# Hot carriers and edge shifts in transient absorption: Ti K edge of doped anatase

A pump pulse changes a near-edge spectrum in two ways treated here: it redistributes electrons among the final states, and it moves the transition energies. This page derives both terms, then asks how the signal responds when one condition is changed.

## Model and conventions

The system is a model of donor-doped anatase TiO$_2$ whose chemical potential lies inside the conduction band. The pump heats the conduction electrons in a fraction $\eta$ of the probed volume and leaves their number unchanged. The probe lifts a Ti 1s electron into an empty conduction state.

- $E$ is the final-state energy, measured from the chemical potential $\mu_0$ before the pump. Photon energy equals $E$ plus a constant.
- $f(E,T,\mu)=1/[e^{(E-\mu)/kT}+1]$. The electrons have $(T_0,\mu_0)$ before the pump and $(T_e,\mu_e)$ after it, with $T_e>T_0$. The two occupations are written $f_0$ and $f_e$.
- $\alpha$ is the absorption coefficient and $\rho$ the density of states per volume, both spins included.
- $\Delta\alpha$ is pumped minus unpumped, averaged over the probed volume. A positive value means more absorption.
- $\delta$ is a rigid shift of the excited spectrum, positive towards higher photon energy.

The electrons are independent, the interaction with the core hole is left out, and the squared matrix element is constant. It is absorbed in the prefactor $A$:

$$\alpha(E)=A\,\rho(E)\,[1-f(E)].$$

## The two terms

Let $\alpha_e=A\rho(1-f_e)$ be the hot spectrum before any shift. The excited region absorbs $\alpha_e(E-\delta)$, which to first order is $\alpha_e-\delta\,d\alpha_e/dE$. Subtracting the cold spectrum and weighting by $\eta$ gives

$$\Delta\alpha=\eta\left\{-A\rho(E)\,[f_e-f_0]-\delta\,\frac{d\alpha_e}{dE}\right\}.$$

The first term is the filling term, the second the shift term.

**Flat band.** Let $\rho$ be constant over the range where $f_e$ and $f_0$ differ, and divide by the step height $A\rho$. With $\mu_e=\mu_0$ and $f=\tfrac12[1-\tanh(E/2kT)]$, the signal $S=\Delta\alpha/(A\rho)$ is

$$S(E)=\frac{\eta}{2}\left[\tanh\frac{E}{2kT_e}-\tanh\frac{E}{2kT_0}\right]-\frac{\eta\,\delta}{4kT_e}\,\mathrm{sech}^2\frac{E}{2kT_e}.$$

The filling term is odd in $E$: absorption is gained below $\mu_0$ and lost above it. Its integral vanishes, so the choice $\mu_e=\mu_0$ conserves charge. The hot edge $1-f_e$ has slope $1/(4kT_e)$ at its centre, but the difference signal also contains the cold edge. For $\delta=0$,

$$S'(0)=\frac{\eta}{4k}\left(\frac1{T_e}-\frac1{T_0}\right)<0 .$$

A second measure is the first moment. Integration by parts, with $\int E^2(-\partial f/\partial E)\,dE=\pi^2(kT)^2/3$ for $\mu=0$, gives

$$\int E\,[f_e-f_0]\,dE=Q,\qquad Q=\frac{\pi^2}{6}k^2(T_e^2-T_0^2).$$

Thus $\rho Q$ is the energy added to the electrons per excited volume, and the first moment of $S$ is $-\eta Q$.

**Sloping band.** Let $\rho=\rho_F(1+sE)$, with $s=\rho'/\rho$ at $\mu_0$, and let $\Delta=\mu_e-\mu_0$. Charge conservation reads

$$\int(1+sE)(f_e-f_0)\,dE=\Delta+s\left(Q+\tfrac12\Delta^2\right)=0 .$$

To first order in $s$,

$$\Delta=-sQ=-\frac{\pi^2}{6}k^2(T_e^2-T_0^2)\,\frac{\rho'}{\rho}.$$

Starting from $T_0=0$, this becomes $-(\pi^2/6)(kT_e)^2\rho'/\rho$.

## The question

The reference case has a flat band, $\delta=0$, no lifetime broadening, $\eta$ = 0.05, $T_0$ = 300 K and $T_e$ = 900 K. Its centre slope is −0.322 eV$^{-1}$, and $\eta Q$ is 4.40 × 10⁻⁴ eV$^2$. The strongest bleach is $S$ = −0.0114, at $E$ = 64.5 meV.

What happens to the signal if, starting each time from this case,

1. $T_e$ is raised to 1800 K;
2. the same total energy is put into half the excited fraction;
3. the flat band is replaced by a parabolic one;
4. the excited region also has a red shift;
5. the 1s hole has a finite lifetime?

Predict the sign and the rough size before reading on.

## Change 1: hotter electrons

**Reasoning.** The hot edge becomes flatter, so the centre slope becomes more negative. It cannot pass $-\eta/(4kT_0)$, the value reached when the hot edge is completely flat. The first moment has no such bound, since it grows as $T_e^2-T_0^2$. The moment must therefore respond more strongly than the slope.

**Calculation.** The centre slope is multiplied by 1.25, the first moment by 4.38. The strongest bleach deepens to −0.0165 and moves out to 81.8 meV. Heating shows up in the wings more than at the centre.

## Change 2: same energy, half the excited fraction

**Reasoning.** The added energy is proportional to $\eta Q$. Halving $\eta$ at fixed energy doubles $Q$ and leaves the first moment unchanged. The slope behaves differently. Per excited volume its magnitude cannot exceed $1/(4kT_0)$, which is 3/2 of the reference value because $T_e=3T_0$. After halving $\eta$, at most 3/4 of the reference slope remains.

**Calculation.** Doubling $Q$ requires a new temperature $T_e'=\sqrt{2T_e^2-T_0^2}$ = 1240 K. The centre slope falls to 0.568 of its reference value. The first moment measures deposited energy; the slope also depends on how that energy is distributed.

Final-state energy $E$ is varied in the plot, which shows $S(E)$ for the reference case and Changes 1 and 2, with a flat band, $\delta=0$, no lifetime broadening and $T_0$ = 300 K throughout; $\eta$ is 0.05 in the first two cases and 0.025 in the third. Hotter electrons deepen the bleach and extend it to higher energy. With the same energy in half the excited fraction, the signal is weaker near the centre but exceeds the reference in the far wings.

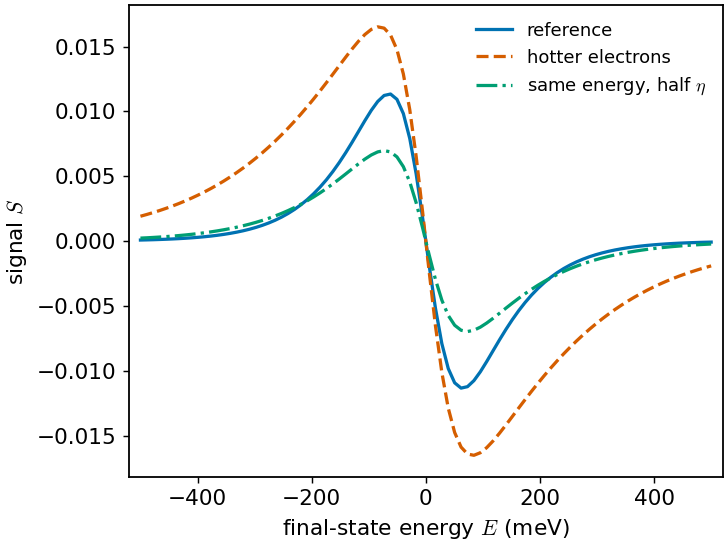

## Change 3: a parabolic band

**Reasoning.** In a parabolic band the density of states rises with energy. If $\mu$ stayed fixed, heating would place more electrons above $\mu_0$ than it removed from below. Charge conservation therefore lowers $\mu_e$. The states at $E=0$ become less than half full, and the signal there changes from zero to positive.

**Calculation.** Assume 0.05 conduction electrons per Ti atom, an isotropic band with effective mass 1 $m_e$, and 4 Ti atoms per conventional tetragonal cell. The compiled room-temperature lattice constants of anatase, $a$ = 3.7845 Å and $c$ = 9.5143 Å (Horn 1972), give the density $n$ = 1.47 × 10²¹ cm$^{-3}$. The Fermi energy above the band bottom is then

$$E_F=\frac{\hbar^2(3\pi^2n)^{2/3}}{2m^*},$$

or 0.471 eV. Since $\rho\propto\sqrt{\varepsilon}$, with $\varepsilon$ counted from the band bottom, $s=1/(2E_F)$ when evaluated at $E_F$. The formula gives $\Delta=-Q/(2E_F)$ = −9.34 meV. Solving the charge balance of the parabolic band numerically gives −9.87 meV.

At the old chemical potential,

$$S(0)=-\frac{\eta}{2}\tanh\frac{\Delta}{2kT_e},$$

which is 0.00150 with the formula's $\Delta$.

## Change 4: a red shift

**Reasoning.** A red shift has $\delta<0$ and moves the rising edge to lower photon energy. It adds absorption, with its maximum at $E=0$, where the filling term vanishes. The zero crossing of the total signal lies where the added absorption balances the bleach. The bleach is on the high-energy side, so a *red* shift moves the crossing to *higher* energy.

**Calculation.** Assume $\delta$ = −10 meV. Then $S(0)=-\eta\delta/(4kT_e)$ = 0.00161. For the rigidly shifted hot edge, the crossing requires $(E-\delta)/T_e=E/T_0$, hence

$$E_\times=-\frac{\delta\,T_0}{T_e-T_0},$$

which is 5.00 meV.

Changes 3 and 4 both make $S(0)$ positive, so the sign at this one energy does not identify the cause. The area does so in these two cases. Charge conservation makes the area of the filling term zero, even with a sloping band. The shift term of the flat band has area $-\eta\delta$, here 0.500 meV.

## Change 5: a finite core-hole lifetime

**Reasoning.** The lifetime convolves the spectrum with a Lorentzian of half width at half maximum $\gamma$. If $\gamma$ exceeds the distance of the filling lobes from the centre, gain and bleach are mixed and largely cancel near $E=0$. The shift term has one sign throughout, so it is spread out without such cancellation. The centre slope of the filling term should fall by a larger factor than the height of the shift term.

**Calculation.** Expand the edge over the poles of the Fermi function, $\omega_j=(2j+1)\pi kT$:

$$1-f=\frac12+2kT\sum_{j=0}^{\infty}\frac{E}{E^2+\omega_j^2}.$$

The convolution replaces $\omega_j$ by $\omega_j+\gamma$. Differentiating at $E=0$ and summing gives the broadened edge slope

$$B(T)=\frac{1}{2\pi^2kT}\,\psi_1\!\left(\frac12+\frac{\gamma}{2\pi kT}\right),$$

where $\psi_1$ is the trigamma function. For $\gamma=0$, $\psi_1(1/2)=\pi^2/2$ restores $1/(4kT)$.

The filling term now has centre slope $\eta[B(T_e)-B(T_0)]$, and the shift term has height $-\eta\delta B(T_e)$. With an assumed $\gamma$ = 0.5 eV, the filling slope is −0.00172 eV$^{-1}$. It has fallen by a factor of 187, while the height of a shift term falls by a factor of 5.40.

For $\gamma\gg kT_e$, the expansion $\psi_1(\tfrac12+u)=1/u-1/(12u^3)+\dots$ gives the leading filling slope

$$\eta\,[B(T_e)-B(T_0)]\to-\frac{2\eta Q}{\pi\gamma^3}.$$

The pump enters through the product $\eta Q$. In this limit, Change 2 leaves the centre slope unchanged to leading order: a few very hot regions and many warm ones look alike there.

## Summary of responses

| Change | Response | Size |
|---|---|---|
| Hotter electrons | steeper negative centre slope | × 1.25 |
| Same energy, half $\eta$ | weaker centre slope, same first moment | × 0.568 |
| Parabolic band | $\mu_e$ falls, $S(0)>0$ | $S(0)$ = 0.00150 |
| Red shift | $S(0)>0$, crossing moves up | $S(0)$ = 0.00161 |
| Core-hole lifetime | weaker centre slope | ÷ 187 |